# Why two parallel diffusion paths bend an Arrhenius plot upward

Dear colleague,

Suppose that arsenic moves through silicon by a vacancy path and an interstitial path at once, and that each path alone would give a straight Arrhenius line. The plot of the total diffusion coefficient is then convex. Its local slope gives the mean of the two activation energies, weighted by what each path contributes to $D$, and its curvature is the weighted variance of those energies. One path gives a straight line, so two paths make the smallest model that shows the bend. It can be solved in closed form.

I write $\beta=1/(kT)$, with $k$ the Boltzmann constant, and plot $\ln D$ against $\beta$, where $D$ is divided by a fixed unit before the logarithm is taken. Energies are per atom. The apparent activation energy is

$$Q_{\rm app}=-\frac{d\ln D}{d\beta},\qquad \kappa=\frac{d^2\ln D}{d\beta^2}$$

is the curvature, and convex means $\kappa\ge 0$.

## From jumps to two Arrhenius terms

Put one arsenic atom on a line of equivalent sites with spacing $\ell$. It jumps to either neighbour with rate $k_V$ by the vacancy path and with rate $k_I$ by the interstitial path. The two paths act independently, and the directions of successive jumps are uncorrelated.

In a time $t$ the mean number of jumps is $2(k_V+k_I)t$. Each jump adds $+\ell$ or $-\ell$ with equal probability, so the cross terms in the squared displacement average to zero:

$$\langle x^2\rangle=2\ell^2(k_V+k_I)\,t .$$

With the definition $\langle x^2\rangle=2Dt$ this gives $D=\ell^2(k_V+k_I)$. The contributions of the paths add.

Each rate is the probability that the required defect is present times the jump rate once it is there. Let the first factor be $g_i e^{-\beta F_i}$ and the second $\nu_i e^{-\beta M_i}$, with $g_i,\nu_i,F_i,M_i$ independent of temperature. Then

$$D=D_V+D_I,\qquad D_i=A_i e^{-\beta Q_i},$$

with $Q_i=F_i+M_i$ and $A_i=\ell^2 g_i\nu_i>0$. The weight $w_i=D_i/D$ is the fraction of all jumps that use path $i$, because both paths have the same jump length.

## The closed solution

Let the vacancy path have the larger activation energy and the larger prefactor: $\Delta=Q_V-Q_I>0$ and $A_V>A_I$. The two contributions are equal at

$$\beta_*=\frac{1}{\Delta}\ln\frac{A_V}{A_I},$$

which is positive. Measure the distance from this crossover by $x=\Delta(\beta-\beta_*)$. Then $D_I/D_V=e^{x}$, and the weights are

$$w_I=\frac{1}{1+e^{-x}},\qquad w_V=\frac{1}{1+e^{x}} .$$

Taking the geometric mean of the two terms out of the sum gives

$$D=2\sqrt{A_VA_I}\;e^{-\beta Q_m}\cosh\frac{x}{2},\qquad Q_m=\frac{Q_V+Q_I}{2}.$$

Two derivatives of $\ln D$ finish the calculation:

$$Q_{\rm app}=Q_m-\frac{\Delta}{2}\tanh\frac{x}{2},\qquad
\kappa=\frac{\Delta^2}{4\cosh^2(x/2)} .$$

In terms of the weights, these are

$$Q_{\rm app}=w_VQ_V+w_IQ_I,\qquad \kappa=w_Vw_I\Delta^2 .$$

The second expression is the variance of a quantity that takes the value $Q_V$ with probability $w_V$ and $Q_I$ with probability $w_I$. It is positive at every finite $\beta$ and largest at the crossover, where it equals $\Delta^2/4$.

You can picture the plot as two straight lines that cross at $\beta_*$. The total lies above both, because each contribution is positive. At the crossing it lies $\ln 2$ above them. Towards small $\beta$ it approaches the steep vacancy line, and towards large $\beta$ the shallow interstitial line.

Since $d\beta/dT=-1/(kT^2)$, the apparent energy changes with temperature as

$$\frac{dQ_{\rm app}}{dT}=\frac{\kappa}{kT^2}.$$

It therefore rises on heating: the path with the larger energy gains weight.

## Numbers for the model

I take assumed activation energies $Q_V=$ 4.2 eV and $Q_I=$ 3.6 eV, and assumed prefactors $A_V=$ 20 cm²/s and $A_I=$ 0.1 cm²/s. The results below belong to this model and are not measured properties of arsenic in silicon.

The crossover lies at $\beta_*=$ 8.83 eV⁻¹, or 1314 K. There the apparent energy is $Q_m=$ 3.90 eV, the curvature is 0.0900 eV², and the apparent energy rises by 0.605 meV per kelvin.

Now choose three anneals at 1000 K, 1200 K and 1500 K. Their reciprocal temperatures are equally spaced, which will be useful below.

| $T$ (K) | $D$ (cm²/s) | $w_I$ | $Q_{\rm app}$ (eV) | $\kappa$ (eV²) |
|---|---|---|---|---|
| 1000 | 8.55 × 10⁻²⁰ | 0.841 | 3.70 | 0.0482 |
| 1200 | 1.22 × 10⁻¹⁶ | 0.623 | 3.83 | 0.0845 |
| 1500 | 2.35 × 10⁻¹³ | 0.342 | 4.00 | 0.0810 |

The interstitial path carries most jumps at the lowest temperature and the vacancy path most jumps at the highest. The apparent energy rises down the table while both path energies stay fixed. A changing slope is thus compatible with constant barriers.

The tangent at the crossover shows what a local Arrhenius fit would report. Its energy is $Q_m$ and its prefactor is $2\sqrt{A_VA_I}=$ 2.83 cm²/s. Neither number belongs to one of the paths. If you extend this tangent to another temperature, the closed form gives

$$\frac{D}{D_{\rm tangent}}=\cosh\frac{x}{2}\ge 1 .$$

At 1000 K the model's $D$ is 1.37 times the extrapolated value.

The plot below shows $D$, $D_V$ and $D_I$ on a logarithmic scale, each divided by $D_{\rm tangent}$, with the activation energies fixed at 4.2 and 3.6 eV and the prefactors at 20 and 0.1 cm²/s. The division takes out the common steep slope and leaves the curvature unchanged. The two paths remain straight lines that cross at $\beta_*$, while the total bends upward, touches the tangent there and approaches the interstitial line towards large $\beta$.

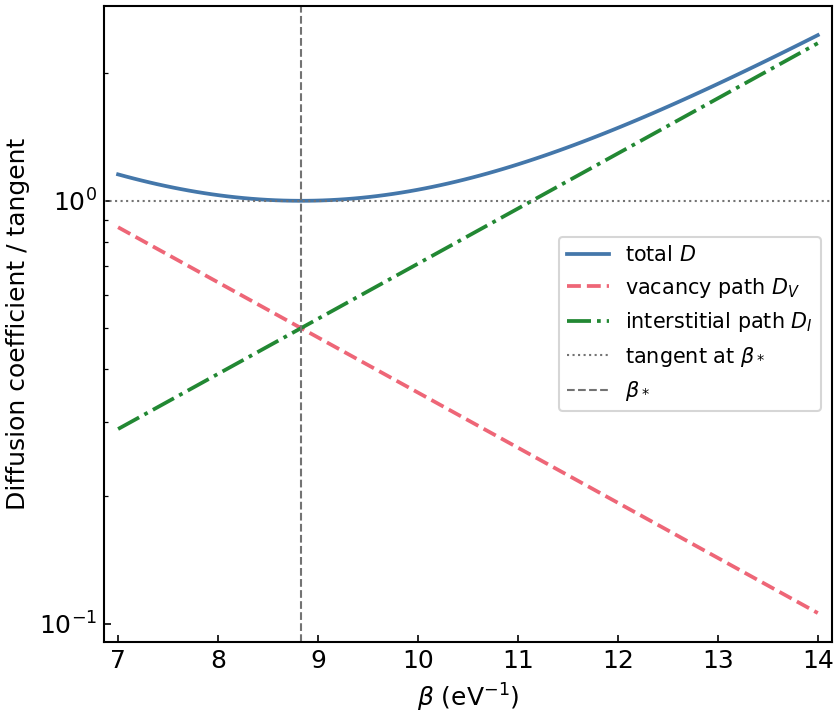

## A test with three anneals

You measure $D$ at separate temperatures, so a test without derivatives is more direct. Let the middle anneal be at $\beta$ and the outer two at $\beta-\eta$ and $\beta+\eta$, with $\eta>0$. Multiplying out the two-term sums gives

$$D(\beta-\eta)\,D(\beta+\eta)-D(\beta)^2=4D_VD_I\sinh^2\frac{\eta\Delta}{2},$$

where $D_V$ and $D_I$ are taken at the middle anneal. The right side is positive. The geometric mean of the outer values therefore exceeds the middle value.

Division by $D(\beta)^2$ and a logarithm give the second difference

$$S=\ln\frac{D(\beta-\eta)D(\beta+\eta)}{D(\beta)^2}
=\ln\!\left[1+4w_Vw_I\sinh^2\frac{\eta\Delta}{2}\right].$$

For the three anneals in the table, $S=$ 0.303. A straight line through the outer two points overestimates the middle $D$ by 16.3 percent.

The same number appears when you compare activation energies from neighbouring pairs of anneals. The cooler pair gives 3.75 eV and the hotter pair 3.91 eV. Their difference is $S/\eta=$ 0.156 eV.

This also sets the precision you need. Let the three values of $\ln D$ have independent errors with the same standard uncertainty $\sigma$, and let the temperatures be free of error. The middle value enters $S$ with the factor $-2$, so the variance of $S$ is $(1+4+1)\sigma^2$. The bend equals its own standard uncertainty when $\sigma=S/\sqrt6=$ 0.124. To make the bend three times its standard uncertainty, you need $\sigma=$ 0.0412.

## Comparison with the general statement

Let there now be any finite number of parallel paths,

$$D=\sum_i A_i e^{-\beta Q_i},\qquad A_i>0,$$

with all $A_i$ and $Q_i$ independent of temperature. Set $w_i=A_ie^{-\beta Q_i}/D$. The weights are positive and add to one. The first derivative gives

$$Q_{\rm app}=\sum_i w_iQ_i=\langle Q\rangle .$$

Differentiating the weights gives $dw_i/d\beta=w_i(\langle Q\rangle-Q_i)$. Hence

$$\kappa=-\frac{d\langle Q\rangle}{d\beta}
=\langle Q^2\rangle-\langle Q\rangle^2
=\sum_i w_i\,(Q_i-\langle Q\rangle)^2\ge 0 .$$

The curvature vanishes if and only if all $Q_i$ are equal. The plot is then a straight line, however many paths there are. Otherwise it is strictly convex.

For two paths the deviations from the mean are $Q_V-\langle Q\rangle=w_I\Delta$ and $Q_I-\langle Q\rangle=-w_V\Delta$. The general variance becomes

$$w_Vw_I^2\Delta^2+w_Iw_V^2\Delta^2=w_Vw_I\Delta^2,$$

in agreement with the closed solution.

The general form also tells you what a measured curvature implies when the number of paths is unknown. Every $Q_i$ satisfies $(Q_i-Q_{\min})(Q_{\max}-Q_i)\ge0$. Averaging this with the weights gives

$$\kappa\le(Q_{\max}-\langle Q\rangle)(\langle Q\rangle-Q_{\min})\le\frac{(Q_{\max}-Q_{\min})^2}{4}.$$

So the activation energies must spread over at least $2\sqrt{\kappa}$. At 1200 K the model's curvature gives a lower bound of 0.581 eV, and the assumed spread is 0.600 eV.

## If your plot bends downward

A strictly concave stretch contradicts the result, so at least one premise must fail. Two short cases show how.

First, let a single path have a prefactor proportional to $1/T$, hence to $\beta$. Then $\ln D$ contains $\ln\beta-\beta Q$, and $\kappa=-1/\beta^2<0$. Constant activation energies alone do not ensure convexity; for parallel paths, together with constant prefactors, they do.

Second, let the two terms combine in series, $1/D=1/D_V+1/D_I$. Then

$$\ln D=\ln D_V+\ln D_I-\ln(D_V+D_I).$$

The first two logarithms are linear in $\beta$, so $\kappa=-w_Vw_I\Delta^2$, with the weights defined as in the parallel case. The bend has the same size and the opposite sign.

If you plot $\log_{10}D$ against $1/T$, the curvature is multiplied by the positive factor $1/(k^2\ln 10)$, so your usual axes leave its sign unchanged. An upward bend is what parallel paths with constant parameters and unequal energies require; a downward bend rules out that description for the stretch where it occurs.